Dear colleague,

At any stable time step, the Gr{\o}nbech-Jensen--Farago (GJF) integrator for Langevin dynamics reproduces the Boltzmann distribution of position in a harmonic well, the drift velocity under a constant force, and the diffusion constant. In the well, a suitably scaled difference of successive positions also has the thermal mean square of a velocity. I derive these four statements for you below, obtain their counterparts for the BAOAB integrator from the same algebra, and then put in numbers for an Einstein crystal of tungsten close to the stability limit.

\paragraph{Premises.}
Take one Cartesian coordinate $x$ of a classical particle with mass $m$ and velocity $v$. The particle feels a force $f(x)$ and is coupled to a bath at temperature $T$ through a constant friction rate $\gamma>0$. Its motion obeys the Langevin equation
\begin{equation}\label{eq:langevin}
\dot x=v,\qquad m\dot v=f(x)-m\gamma v+\xi(t),\qquad
\langle\xi(t)\xi(t')\rangle=2m\gamma k_BT\,\delta(t-t').
\end{equation}
Here $\xi$ is Gaussian white noise of zero mean, independent of the initial state, and angle brackets denote ensemble averages. I abbreviate $\theta=k_BT/m$, which is a squared velocity. Two forces will be treated: the harmonic force $f=-m\omega^2x$ with $\omega>0$, and a constant force $f=F$, which may be zero.

For the harmonic force, equipartition fixes the equilibrium mean squares. For the constant force, averaging \eqref{eq:langevin} with a stationary mean velocity gives the drift velocity $V$, and Einstein's relation makes the diffusion constant $D$ equal to $k_BT$ times the mobility $V/F$. Thus the continuous dynamics has
\begin{equation}\label{eq:targets}
\langle x^2\rangle=\frac{k_BT}{m\omega^2},\qquad
\langle v^2\rangle=\frac{k_BT}{m},\qquad
V=\frac{F}{m\gamma},\qquad
D=\frac{k_BT}{m\gamma}.
\end{equation}
By $D$ I mean the long-time limit of the variance of $x(t)-x(0)$ divided by $2t$. I call an integrator exact for one of these quantities if, at a finite step, its stationary value equals the one in \eqref{eq:targets}.

Let the step be $h>0$, let $x_n$ and $v_n$ be the position and velocity assigned to the time $t_n=nh$, and write $f_n=f(x_n)$. The bath delivers during one step the impulse
\begin{equation}\label{eq:impulse}
\beta_n=\int_{t_n}^{t_{n+1}}\xi(t)\,dt,\qquad
\langle\beta_n\beta_l\rangle=2m\gamma k_BTh\,\delta_{nl},
\end{equation}
where the second relation follows by integrating the noise correlation over both steps. The impulses are jointly Gaussian and uncorrelated, hence independent. Since $x_n$ and $v_n$ are built from the initial state and earlier impulses, $\beta_n$ is independent of them as well.

\paragraph{Construction of the integrator.}
Integrating the velocity equation over one step gives
\begin{equation}\label{eq:balance}
m(v_{n+1}-v_n)=\int_{t_n}^{t_{n+1}}f\,dt-m\gamma(x_{n+1}-x_n)+\beta_n .
\end{equation}
No approximation has entered the friction term, because the time integral of the velocity is the displacement. Three choices now define GJF. First, the displacement is written by the trapezoidal rule as $hv_n$ plus $h/2$ times the change of velocity. Second, that change is taken from \eqref{eq:balance} with the force integral replaced by $hf_n$, so that the new position can be found before the new force. Third, in the update of the velocity itself the force integral is replaced by $h(f_n+f_{n+1})/2$. These choices give
\begin{equation}\label{eq:implicit}
\begin{aligned}
x_{n+1}-x_n&=hv_n+\frac{h}{2m}\bigl[hf_n-m\gamma(x_{n+1}-x_n)+\beta_n\bigr],\\
v_{n+1}-v_n&=\frac{h}{2m}(f_n+f_{n+1})-\gamma(x_{n+1}-x_n)+\frac{\beta_n}{m}.
\end{aligned}
\end{equation}
To solve them, introduce
\begin{equation}\label{eq:ab}
b=\frac{1}{1+\gamma h/2},\qquad a=\Bigl(1-\frac{\gamma h}{2}\Bigr)b,
\end{equation}
which, as you can check over the common denominator, satisfy
\begin{equation}\label{eq:identities}
1+a=2b,\qquad 1-a=b\gamma h,\qquad 1-a^2=2b^2\gamma h .
\end{equation}
In the first line of \eqref{eq:implicit} the displacement appears with the total coefficient $1+\gamma h/2=1/b$, so we multiply by $b$. Inserting the result in the second line multiplies both $v_n$ and $f_n$ by $1-b\gamma h=a$, and the impulse by $1-b\gamma h/2=b$. The explicit GJF scheme is therefore
\begin{equation}\label{eq:gjf}
\begin{aligned}
x_{n+1}&=x_n+bh\Bigl(v_n+\frac{hf_n}{2m}+\frac{\beta_n}{2m}\Bigr),\\
v_{n+1}&=av_n+\frac{h}{2m}(af_n+f_{n+1})+\frac{b\beta_n}{m}.
\end{aligned}
\end{equation}

\paragraph{A form shared with BAOAB.}
Consider the following five stages, in which $p_n$ and $q_n$ are intermediate velocities, $\bar x_n$ is an intermediate position, $c$ is a constant and $\eta_n$ is a Gaussian variable of zero mean:
\begin{equation}\label{eq:stages}
\begin{aligned}
p_n&=v_n+\frac{hf_n}{2m},\\
\bar x_n&=x_n+\frac h2\,p_n,\\
q_n&=c\,p_n+\eta_n,\\
x_{n+1}&=\bar x_n+\frac h2\,q_n,\\
v_{n+1}&=q_n+\frac{hf_{n+1}}{2m}.
\end{aligned}
\end{equation}
The three middle stages combine to give the displacement in one step,
\begin{equation}\label{eq:d}
d_n=x_{n+1}-x_n=\frac h2\,(p_n+q_n)=\frac h2\bigl[(1+c)p_n+\eta_n\bigr].
\end{equation}
Set $c=a$ and $\eta_n=b\beta_n/m$. Because $1+a=2b$, equation \eqref{eq:d} becomes the first line of \eqref{eq:gjf}, and the last stage becomes the second line. So the five stages reproduce GJF. By \eqref{eq:impulse} and \eqref{eq:identities}, the variance of $\eta_n$ is $2b^2\gamma h\theta=(1-a^2)\theta$.

BAOAB is defined by the same sequence of a half kick (B), a half move (A), a thermostat stage (O), a half move and a half kick. Its thermostat stage is the solution of $m\dot v=-m\gamma v+\xi$ over a time $h$. That solution multiplies the velocity by $e^{-\gamma h}$ and adds a Gaussian variable of variance $2\gamma\theta\int_0^he^{-2\gamma s}\,ds=(1-e^{-2\gamma h})\theta$. Both integrators are thus described by \eqref{eq:stages} with
\begin{equation}\label{eq:family}
\langle\eta_n\eta_l\rangle=(1-c^2)\,\theta\,\delta_{nl},\qquad
c=\begin{cases}a&\text{for GJF},\\ e^{-\gamma h}&\text{for BAOAB}.\end{cases}
\end{equation}
In both cases $|c|<1$ for every $\gamma h>0$. I keep $c$ general from here on, so that one calculation serves for both.

\paragraph{Stability in the harmonic well.}
For $f=-m\omega^2x$, use the variables $y=\omega x$ and $z=\omega h/2$. A half kick then subtracts $zy$ from the velocity, and a half move adds $z$ times the velocity to $y$. The stages give $y_{n+1}=y_n+z[(1+c)(v_n-zy_n)+\eta_n]$ and $v_{n+1}=c(v_n-zy_n)+\eta_n-zy_{n+1}$. Collecting terms for the column vector $s_n=(y_n,v_n)^{\mathsf T}$, we obtain $s_{n+1}=Ms_n+g\eta_n$ with
\begin{equation}\label{eq:M}
M=\begin{pmatrix}1-(1+c)z^2&(1+c)z\\ -(1+c)z(1-z^2)&c-(1+c)z^2\end{pmatrix},\qquad
g=\begin{pmatrix}z\\ 1-z^2\end{pmatrix}.
\end{equation}
The kicks and moves are shears of unit determinant and the thermostat stage has determinant $c$, so $\det M=c$. With the trace read from \eqref{eq:M}, the characteristic polynomial is
\begin{equation}\label{eq:P}
P(\lambda)=\lambda^2-(1+c)(1-2z^2)\lambda+c .
\end{equation}
I call the step stable when both roots lie strictly inside the unit circle. By the Schur--Cohn criterion for a real monic quadratic, this is equivalent to the three conditions $|c|<1$, $P(1)>0$ and $P(-1)>0$. The first holds already. The other two involve
\begin{equation}\label{eq:Pone}
P(1)=2(1+c)z^2,\qquad P(-1)=2(1+c)(1-z^2).
\end{equation}
Since $1+c$ is positive, the stability condition is $z<1$, that is,
\begin{equation}\label{eq:stable}
\omega h<2,
\end{equation}
whatever the friction.

\paragraph{The stationary distribution.}
Iterating the map gives
\begin{equation}\label{eq:iterate}
s_n=M^ns_0+\sum_{k=0}^{n-1}M^kg\,\eta_{n-1-k}.
\end{equation}
For a stable step the powers of $M$ decay geometrically. The first term then disappears at long times, and the second is a sum of independent Gaussian vectors whose covariance converges. The limiting distribution is therefore a Gaussian of zero mean, fixed by its covariance matrix $\Sigma$. Because $\eta_n$ is independent of $s_n$, this matrix obeys
\begin{equation}\label{eq:lyapunov}
\Sigma=M\Sigma M^{\mathsf T}+(1-c^2)\,\theta\,gg^{\mathsf T}.
\end{equation}
The difference $\Delta$ of two solutions would satisfy $\Delta=M^n\Delta(M^{\mathsf T})^n$ for every $n$, and so must vanish. It is consequently enough to find one set of second moments that a full step reproduces.

We may look for these moments at any point of the cycle that is related invertibly to $s_n$. The pair $(\bar y_n,p_n)$, with $\bar y_n=\omega\bar x_n$, qualifies, since it follows from $s_n$ by two shears. Try
\begin{equation}\label{eq:trial}
\langle p_n^2\rangle=\theta,\qquad \langle\bar y_np_n\rangle=0,\qquad \langle\bar y_n^2\rangle=X,
\end{equation}
with $X$ to be determined. The thermostat stage preserves these moments, because $\langle q_n^2\rangle=c^2\theta+(1-c^2)\theta=\theta$ and $\langle\bar y_nq_n\rangle=c\langle\bar y_np_n\rangle=0$. At this point $c$ has dropped out of the calculation. The next half move, $y_{n+1}=\bar y_n+zq_n$, gives
\begin{equation}\label{eq:aftermove}
\langle y_{n+1}^2\rangle=X+z^2\theta,\qquad \langle y_{n+1}q_n\rangle=z\theta .
\end{equation}
The last half kick of this step and the first of the next use the same force, so together they give $p_{n+1}=q_n-2zy_{n+1}$. Squaring and averaging,
\begin{equation}\label{eq:afterkick}
\langle p_{n+1}^2\rangle=\theta-4z^2\theta+4z^2\langle y_{n+1}^2\rangle .
\end{equation}
This returns to $\theta$ if $\langle y_{n+1}^2\rangle=\theta$, which by \eqref{eq:aftermove} fixes $X=(1-z^2)\theta$. With that choice $\langle y_{n+1}p_{n+1}\rangle=z\theta-2z\theta=-z\theta$. The following half move, $\bar y_{n+1}=y_{n+1}+zp_{n+1}$, then yields
\begin{equation}\label{eq:closure}
\langle\bar y_{n+1}p_{n+1}\rangle=-z\theta+z\theta=0,\qquad
\langle\bar y_{n+1}^2\rangle=\theta-2z^2\theta+z^2\theta=X .
\end{equation}
All three moments in \eqref{eq:trial} have been reproduced, so they are the stationary ones.

To return to the variables you would record, undo the first half kick: $v_n=p_n+zy_n$. Using $\langle y_n^2\rangle=\langle p_n^2\rangle=\theta$ and $\langle y_np_n\rangle=-z\theta$, we find $\langle y_nv_n\rangle=0$ and $\langle v_n^2\rangle=(1-z^2)\theta$. In the original units,
\begin{equation}\label{eq:harmonic}
\langle x_n^2\rangle=\frac{k_BT}{m\omega^2},\qquad
\langle x_nv_n\rangle=0,\qquad
\langle v_n^2\rangle=\frac{k_BT}{m}\Bigl(1-\frac{\omega^2h^2}{4}\Bigr).
\end{equation}
A Gaussian of zero mean with this position variance is proportional to $\exp(-m\omega^2x^2/2k_BT)$. Both integrators therefore sample the whole Boltzmann distribution of position exactly at every stable step. The velocity $v_n$ behaves differently: a temperature read from $m\langle v_n^2\rangle/k_B$ is too low by the factor $1-\omega^2h^2/4$, which tends to zero at the stability limit.

\paragraph{A velocity with the thermal mean square.}
In the stationary state $p_n$ has variance $\theta$ and is independent of $\eta_n$. Equation \eqref{eq:d} therefore gives
\begin{equation}\label{eq:dvar}
\operatorname{Var}d_n=\frac{h^2}{4}\bigl[(1+c)^2+1-c^2\bigr]\theta=\frac{1+c}{2}\,h^2\theta .
\end{equation}
The frequency does not appear here. For GJF the factor $(1+c)/2$ equals $b$, and in the well the mean of $d_n$ is zero. Hence the half-step velocity
\begin{equation}\label{eq:u}
u_{n+1/2}=\frac{x_{n+1}-x_n}{\sqrt b\,h}
\qquad\text{satisfies}\qquad
\langle u_{n+1/2}^2\rangle=\frac{k_BT}{m}
\end{equation}
at every stable step. You can form it from stored positions without knowing $\omega$. For BAOAB the same result holds with $b$ replaced by $(1+e^{-\gamma h})/2$.

\paragraph{Drift under a constant force.}
Now let $f=F$. Two successive half kicks add $hF/m$ to the velocity, so \eqref{eq:stages} reduces to a recursion that does not involve the position:
\begin{equation}\label{eq:prec}
p_{n+1}=c\,p_n+\eta_n+\frac{hF}{m}.
\end{equation}
Since $|c|<1$, it converges to a stationary state for every $h$. Averaging gives $\langle p_n\rangle=hF/[m(1-c)]$. The drift velocity is the mean displacement per step divided by $h$, and \eqref{eq:d} turns it into
\begin{equation}\label{eq:drift}
V=\frac{\langle d_n\rangle}{h}=\frac{1+c}{2}\langle p_n\rangle=\frac{F\tau}{m},\qquad
\tau=\frac h2\,\frac{1+c}{1-c}.
\end{equation}
The time $\tau$ thus sets the mobility $\tau/m$ of the discrete dynamics. The velocity $v_n=p_n-hF/2m$ has the same mean $V$, because $h/(1-c)-h/2=\tau$.

\paragraph{Diffusion.}
Let a tilde denote the deviation of a quantity from its stationary mean. Subtracting the mean from \eqref{eq:prec} gives $\tilde p_{n+1}=c\tilde p_n+\eta_n$, which is also $\tilde q_n$. The stationary variance of $p_n$ is the fixed point of $\operatorname{Var}p_{n+1}=c^2\operatorname{Var}p_n+(1-c^2)\theta$, namely $\theta$. I take $p_0$ from this stationary distribution.

To sum the displacements, split the noise into a sum and a difference of successive velocities:
\begin{equation}\label{eq:split}
\eta_n=\tilde p_{n+1}-c\tilde p_n
=\frac{1-c}{2}\,(\tilde p_{n+1}+\tilde p_n)+\frac{1+c}{2}\,(\tilde p_{n+1}-\tilde p_n).
\end{equation}
By \eqref{eq:d} the first term on the right is $(1-c)\tilde d_n/h$. The second telescopes when summed over $N$ steps. The total displacement $L_N=x_N-x_0$ therefore fluctuates as
\begin{equation}\label{eq:L}
\tilde L_N=\frac{h}{1-c}\,S_N-\tau(\tilde p_N-\tilde p_0),\qquad S_N=\sum_{n=0}^{N-1}\eta_n .
\end{equation}
Iterating the recursion gives $\tilde p_N=c^N\tilde p_0+\sum_{n=0}^{N-1}c^{N-1-n}\eta_n$. The $\eta_n$ are independent of one another and of $\tilde p_0$, so the three averages needed for the square of \eqref{eq:L} are
\begin{equation}\label{eq:three}
\begin{aligned}
\langle S_N^2\rangle&=N(1-c^2)\theta,\\
\langle S_N(\tilde p_N-\tilde p_0)\rangle&=(1-c^2)\theta\sum_{k=0}^{N-1}c^k=(1+c)(1-c^N)\theta,\\
\langle(\tilde p_N-\tilde p_0)^2\rangle&=2(1-c^N)\theta .
\end{aligned}
\end{equation}
With their coefficients from \eqref{eq:L} they contribute $2\theta\tau Nh$, $-4\theta\tau^2(1-c^N)$ and $2\theta\tau^2(1-c^N)$, respectively. Their sum is
\begin{equation}\label{eq:msd}
\operatorname{Var}L_N=2\theta\tau\bigl[Nh-\tau(1-c^N)\bigr].
\end{equation}
The second term in the bracket stays bounded as $N$ grows. Dividing by $2Nh$ and taking the limit gives
\begin{equation}\label{eq:D}
D=\theta\tau=\frac{k_BT}{m}\,\tau .
\end{equation}
Comparison with \eqref{eq:drift} shows that Einstein's relation holds for either integrator. Whether drift and diffusion are separately exact depends on whether $\tau=1/\gamma$.

For GJF, the identities \eqref{eq:identities} give $\tau=(h/2)\,2b/(b\gamma h)=1/\gamma$. Hence, for every $h$,
\begin{equation}\label{eq:gjfresult}
V_{\mathrm{GJF}}=\frac{F}{m\gamma},\qquad D_{\mathrm{GJF}}=\frac{k_BT}{m\gamma}.
\end{equation}
For BAOAB, $(1+e^{-\gamma h})/(1-e^{-\gamma h})=\coth(\gamma h/2)$, and so
\begin{equation}\label{eq:baoabresult}
V_{\mathrm{BAOAB}}=\frac{Fh}{2m}\coth\frac{\gamma h}{2},\qquad
D_{\mathrm{BAOAB}}=\frac{k_BTh}{2m}\coth\frac{\gamma h}{2}.
\end{equation}
Both exceed the continuous values by the factor $(\gamma h/2)\coth(\gamma h/2)$, which is greater than one because $\tanh s<s$ for $s>0$. Solving the definition of $\tau$ for $c$ gives $c=(1-h/2\tau)/(1+h/2\tau)$, which has the form of $a$ in \eqref{eq:ab}. BAOAB at friction $\gamma$ is therefore the same stochastic process as GJF at the smaller friction
\begin{equation}\label{eq:geff}
\gamma_{\mathrm{eff}}=\frac2h\tanh\frac{\gamma h}{2}.
\end{equation}

Equation \eqref{eq:dvar} used the variance of $p_n$ and its independence of $\eta_n$, and both carry over to the constant force. The GJF half-step velocity thus has variance $k_BT/m$ here too, but its mean is $V/\sqrt b$. You should accordingly read the temperature from the variance of $u_{n+1/2}$, and the drift from the mean of $d_n/h$ or of $v_n$.

\paragraph{The mobility seen inside the well.}
The same $\tau$ can be measured on a bound particle. Let $C_k=\langle x_{n+k}x_n\rangle/\langle x_n^2\rangle$ be the stationary position correlation. Later noise is independent of $s_n$, and $\Sigma$ is diagonal by \eqref{eq:harmonic}, so $C_k$ is the upper left element of $M^k$. For a stable step the geometric series of these matrices sums to the inverse of $\mathbf 1-M$, whose determinant is $P(1)$. Its upper left element is
\begin{equation}\label{eq:Csum}
\sum_{k=0}^{\infty}C_k=\frac{1-c+(1+c)z^2}{2(1+c)z^2}=\frac12+\frac{1-c}{2(1+c)z^2}.
\end{equation}
Define the integrated correlation time by the trapezoidal rule. Then
\begin{equation}\label{eq:tx}
t_x=h\Bigl(\frac12+\sum_{k=1}^{\infty}C_k\Bigr)=\frac{h(1-c)}{2(1+c)z^2}=\frac{1}{\omega^2\tau}.
\end{equation}
In the continuous dynamics, \eqref{eq:langevin} gives $\ddot C+\gamma\dot C+\omega^2C=0$ for $t>0$, with $C(0)=1$ and $\dot C(0)=0$. Integrating this from zero to infinity gives $\int_0^\infty C\,dt=\gamma/\omega^2$. GJF, with $\tau=1/\gamma$, reproduces this value as well.

The premises of all these results are a constant positive friction, independent Gaussian impulses and a stationary state, together with either a harmonic force and $\omega h<2$, or a constant force and any step.

\paragraph{An Einstein crystal of tungsten.}
In an Einstein crystal each atom is tied to its own lattice site by an isotropic spring, so every Cartesian coordinate is an independent copy of the oscillator above. I assume a classical model whose mean square displacement equals that of a classical Debye solid. The normalised Debye density of angular frequencies $\nu$ is $3\nu^2/\omega_D^3$ up to $\omega_D=k_B\Theta_D/\hbar$, where $\Theta_D$ is the Debye temperature. Each mode contributes in proportion to $\theta/\nu^2$, so the matching condition is
\begin{equation}\label{eq:match}
\frac{1}{\omega^2}=\int_0^{\omega_D}\frac{3\nu^2}{\omega_D^3}\,\frac{d\nu}{\nu^2}=\frac{3}{\omega_D^2}.
\end{equation}
For tungsten I use the compiled Debye temperature of 400 K (Wikipedia; temperature of determination not stated) and a given atomic mass of 183.84 amu. The Einstein frequency is then 30.2 rad/ps, the spring constant $m\omega^2$ is 17.4 eV/\AA$^2$, and the stability limit $2/\omega$ is 66.1 fs.

Set the bath to 900 K, choose a step of 63 fs, which is 95.2 per cent of that limit, and take an assumed friction rate of 20 ps$^{-1}$. The numbers that follow belong to this model and its thermostat. We have $\gamma h$ = 1.26, so that $b$ = 0.613 and $a$ = 0.227, while BAOAB has $c$ = 0.284. The first three rows of the table refer to the atom in its well. For the last two, its spring is removed and a constant force of 0.1 eV/\AA\ is applied.

\begin{center}
\begin{tabular}{lccc}
\hline
 & Continuous & GJF & BAOAB\\
\hline
$\sqrt{\langle x^2\rangle}$ (pm) & 6.67 & 6.67 & 6.67\\
$m\langle v^2\rangle/k_B$ (K) & 900 & 83.6 & 83.6\\
$t_x$ (fs) & 21.9 & 21.9 & 19.4\\
$V$ (m/s) & 26.2 & 26.2 & 29.6\\
$D$ (\AA$^2$/ps) & 0.204 & 0.204 & 0.230\\
\hline
\end{tabular}
\end{center}

BAOAB overestimates drift and diffusion by 12.9 per cent, since it acts as GJF would at a friction rate of 17.7 ps$^{-1}$. In the GJF run of the crystal, the velocities $v_n$ would show you 83.6 K, and the unscaled differences $d_n/h$ would show $bT$ = 552 K. The half-step velocity \eqref{eq:u} shows 900 K, the temperature at which the positions are in fact distributed.

The step $h$ is varied in the figure up to the stability limit of 66.1 fs, with $\omega$ and $\gamma$ = 20 ps$^{-1}$ held fixed and each quantity divided by its continuous value. For GJF, $\langle x^2\rangle$ and $\langle u_{n+1/2}^2\rangle$ in the well and $V$ and $D$ under the constant force all stay at one, while the drift and diffusion of BAOAB rise as $(\gamma h/2)\coth(\gamma h/2)$. You can also see the two misleading thermometers: the mean square of $d_n/h$ in GJF falls as $b$, and that of $v_n$ in either integrator falls as $1-\omega^2h^2/4$, reaching zero at the limit.

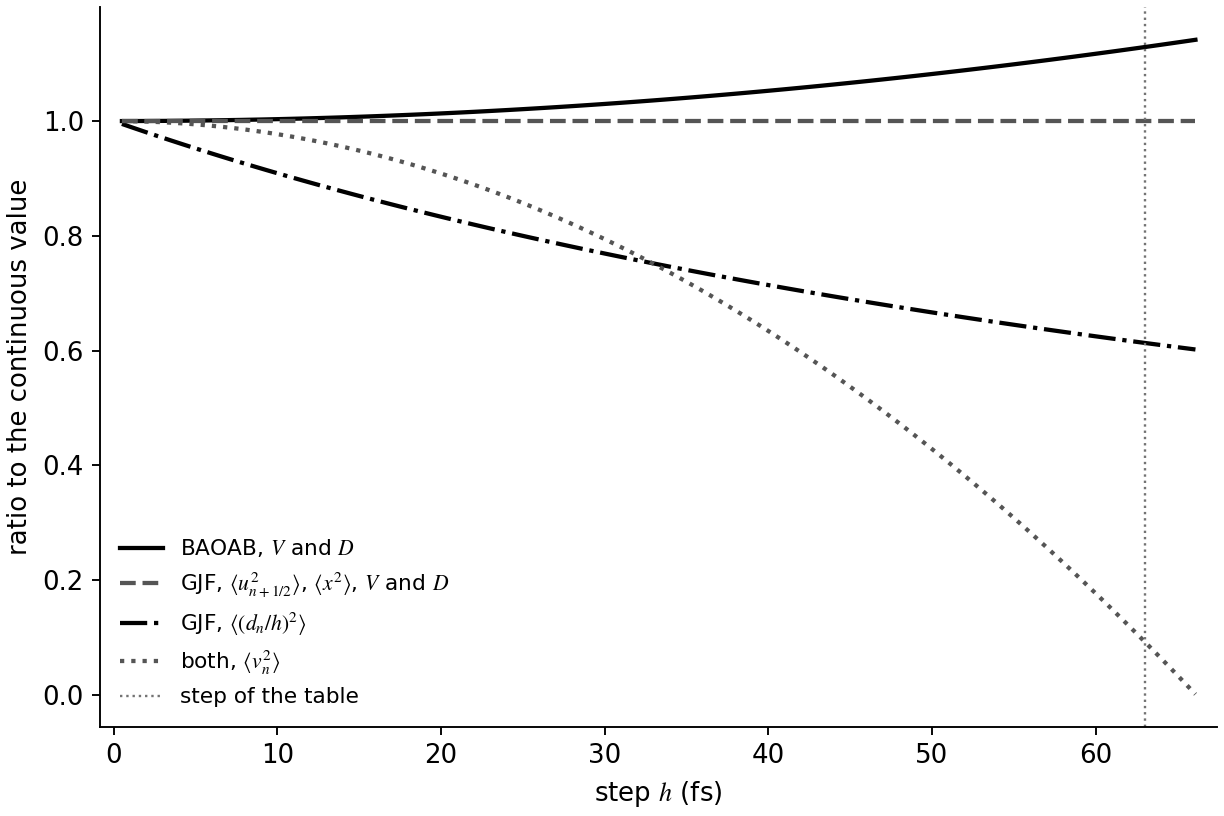

